# Closing a shallow polishing pit in directly bonded silicon

## Problem

Two silicon wafers, each 775 µm thick, are bonded face to face. One face is flat. The other has a circular polishing pit of radius $R$ = 50 µm, which leaves the gap

$$g(r)=H\sqrt{1-r^2/R^2}\quad(r<R),\qquad g=0\quad(r\ge R).$$

**Data**

- Elastic constants of silicon (compiled values, Oses 2018): $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa, $C_{44}$ = 79.51 GPa.
- Assumed work of adhesion: $W$ = 0.1 J/m². It is the energy released per unit area of interface when two faces join, counted once for the pair.
- Pit depths to be judged: $H$ = 10 nm, 13 nm and 18 nm.

**Premises**

- Linear elasticity with small slopes; boundary conditions are set on the plane of the interface.
- Silicon is replaced by an isotropic solid with Hill-averaged moduli.
- $R/t$ = 0.0645, with $t$ the wafer thickness; each wafer is modelled as a half-space.
- No external load, no gas in the pit, and adhesion of zero range.

**Find**

1. the depth $H_c$ below which the closed pit has less energy than the open one;
2. for each given depth, which state is favored, and whether contact can advance from the rim to the center with the energy falling all the way.

## Solution

### 1. Isotropic moduli

For a cubic crystal, the bulk modulus and the Voigt and Reuss shear moduli are

$$\kappa=\frac{C_{11}+2C_{12}}{3},\quad G_V=\frac{C_{11}-C_{12}+3C_{44}}{5},\quad G_R=\frac{5(C_{11}-C_{12})C_{44}}{4C_{44}+3(C_{11}-C_{12})}.$$

The Hill average is $G=(G_V+G_R)/2$. Here $\kappa$ = 97.8 GPa and $G$ = 66.5 GPa. Then

$$E=\frac{9\kappa G}{3\kappa+G},\qquad \nu=\frac{3\kappa-2G}{2(3\kappa+G)}$$

give $E$ = 163 GPa and $\nu$ = 0.223.

### 2. Response of one half-space

Let $z$ point into the solid, with tension positive. A surface tension $p\cos kx$ without shear produces the plane-strain stresses

$$\sigma_{zz}=p(1+kz)e^{-kz}\cos kx,\quad \sigma_{xx}=p(1-kz)e^{-kz}\cos kx,\quad \sigma_{xz}=p\,kz\,e^{-kz}\sin kx.$$

They satisfy equilibrium, and their sum $\sigma_{xx}+\sigma_{zz}$ is harmonic, as compatibility requires. The strain is $\varepsilon_{zz}=[(1-\nu^2)\sigma_{zz}-\nu(1+\nu)\sigma_{xx}]/E$. Its integral over depth gives the outward surface displacement

$$u=\int_0^\infty\varepsilon_{zz}\,dz=\frac{2(1-\nu^2)}{Ek}\,p\cos kx .$$

### 3. Traction that holds the pit closed

Equal and opposite normal tractions move the two identical faces by equal amounts toward each other. Each face therefore moves by $g/2$. Tangential displacements match by mirror symmetry, so no shear traction arises.

With $q=kR$, the two-dimensional Fourier transform of the gap is

$$\hat g(k)=2\pi\int_0^R g\,J_0(kr)\,r\,dr=2\pi HR^2\,\frac{\sin q-q\cos q}{q^3}.$$

Section 2 gives $\hat p=\dfrac{Ek}{2(1-\nu^2)}\dfrac{\hat g}{2}$. Transforming back, with $\rho=r/R$,

$$p(r)=\frac{EH}{4(1-\nu^2)R}\int_0^\infty\left(\frac{\sin q}{q}-\cos q\right)J_0(q\rho)\,dq .$$

Use $\int_0^\infty\cos(sq)J_0(\rho q)\,dq=(\rho^2-s^2)^{-1/2}$ for $0<s<\rho$, and zero for $s>\rho$. For $\rho<1$ the cosine term vanishes. The sine term, written as an integral over $s$ from 0 to 1, gives

$$\int_0^\rho\frac{ds}{\sqrt{\rho^2-s^2}}=\frac{\pi}{2}.$$

The tension inside the pit is thus uniform:

$$p_0=\frac{\pi EH}{8(1-\nu^2)R}.$$

### 4. Energy balance

Outside the pit the normal displacement is zero, so the normal traction there does no work. The gap volume is $2\pi R^2H/3$. Loading is linear, hence the stored energy of both wafers is

$$U=\frac12\,p_0\,\frac{2\pi R^2H}{3}=\frac{\pi^2EH^2R}{24(1-\nu^2)}.$$

Closure releases the adhesion energy $\pi R^2W$. The closed state is favored if $U<\pi R^2W$, that is, if

$$\boxed{H<H_c=\sqrt{\frac{24(1-\nu^2)WR}{\pi E}}}$$

Units: $(\mathrm{J/m^2})(\mathrm{m})/(\mathrm{J/m^3})=\mathrm{m^2}$ under the root. The radicand is 223 nm², so

**$H_c$ = 14.9 nm.**

At fixed $W$, $E$ and $\nu$, $H_c\propto\sqrt R$. Wafer thickness does not enter, because both wafers are half-spaces in the model.

### 5. Path from the rim to the center

Let contact advance inward as a circle, leaving an open disc of radius $a<R$. Start from the closed state and release the tension $p_0$ over this disc. By the formula for $p_0$, the disc opens to an ellipsoidal gap whose central height $h$ satisfies $h/a=H/R$. The elastic energy released is

$$\frac12\,p_0\,\frac{2\pi a^2h}{3}=U\left(\frac aR\right)^3 .$$

Relative to the closed state, the total energy is

$$F(a)=\pi a^2W-U\left(\frac aR\right)^3,\qquad \frac{dF}{da}=2\pi aW-\frac{3Ua^2}{R^3}.$$

The energy falls throughout the inward path if $dF/da>0$ for all $0<a<R$. This requires $U\le\frac23\pi R^2W$, or

$$H\le H_d=\sqrt{\tfrac23}\,H_c .$$

Numerically, $H_d$ = 12.2 nm.

For greater depths, put $\eta=U/(\pi R^2W)=(H/H_c)^2$. The maximum of $F$ lies at $a=2R/(3\eta)$, and the barrier seen from the open state is

$$B=F\!\left(\frac{2R}{3\eta}\right)-F(R)=\pi R^2W\left(\frac{4}{27\eta^2}-1+\eta\right).$$

### 6. The three pits

The available adhesion energy is $\pi R^2W$ = 7.85 × 10⁻¹⁰ J.

| $H$ (nm) | $U$ (J) | $U/(\pi R^2W)$ | Favored state | Inward path |
|---:|---:|---:|---|---|
| 10 | 3.52 × 10⁻¹⁰ | 0.448 | closed | energy falls throughout |
| 13 | 5.95 × 10⁻¹⁰ | 0.757 | closed | barrier |
| 18 | 1.14 × 10⁻⁹ | 1.45 | open | barrier |

For the 13 nm pit, the barrier is $B$ = 1.22 × 10⁻¹¹ J. Its closed state has the lower energy, but contact advancing from the rim must first gain this energy.

Unlike the 10 nm pit, whose energy falls all the way from the rim to the center, the 13 nm and 18 nm pits must first pass a maximum, which is slight for the former and high for the latter. The curves show $F(a)$ relative to the closed state, in units of $\pi R^2W$, for $R$ = 50 µm and $W$ = 0.1 J/m²; contact advances from right to left. At the right edge, where the pit is fully open, only the 18 nm curve lies below the closed state.

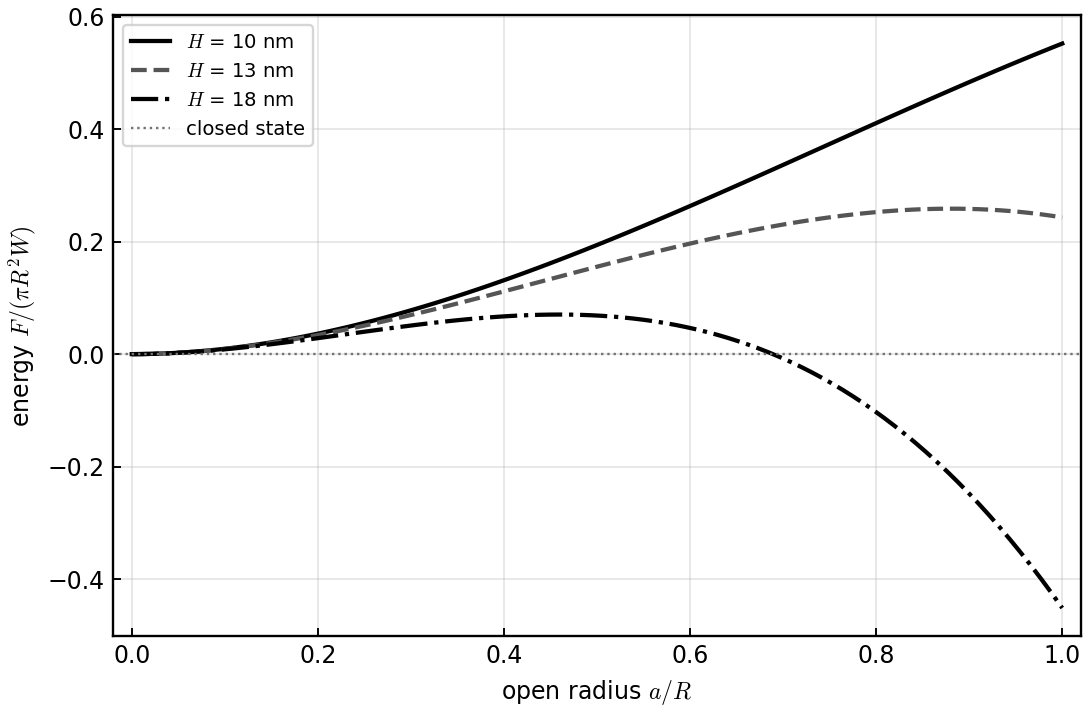

**Answer.** For the isotropic model with the assumed $W$, closure is energetically favored below 14.9 nm. Closure from the rim without a barrier requires a depth of at most 12.2 nm.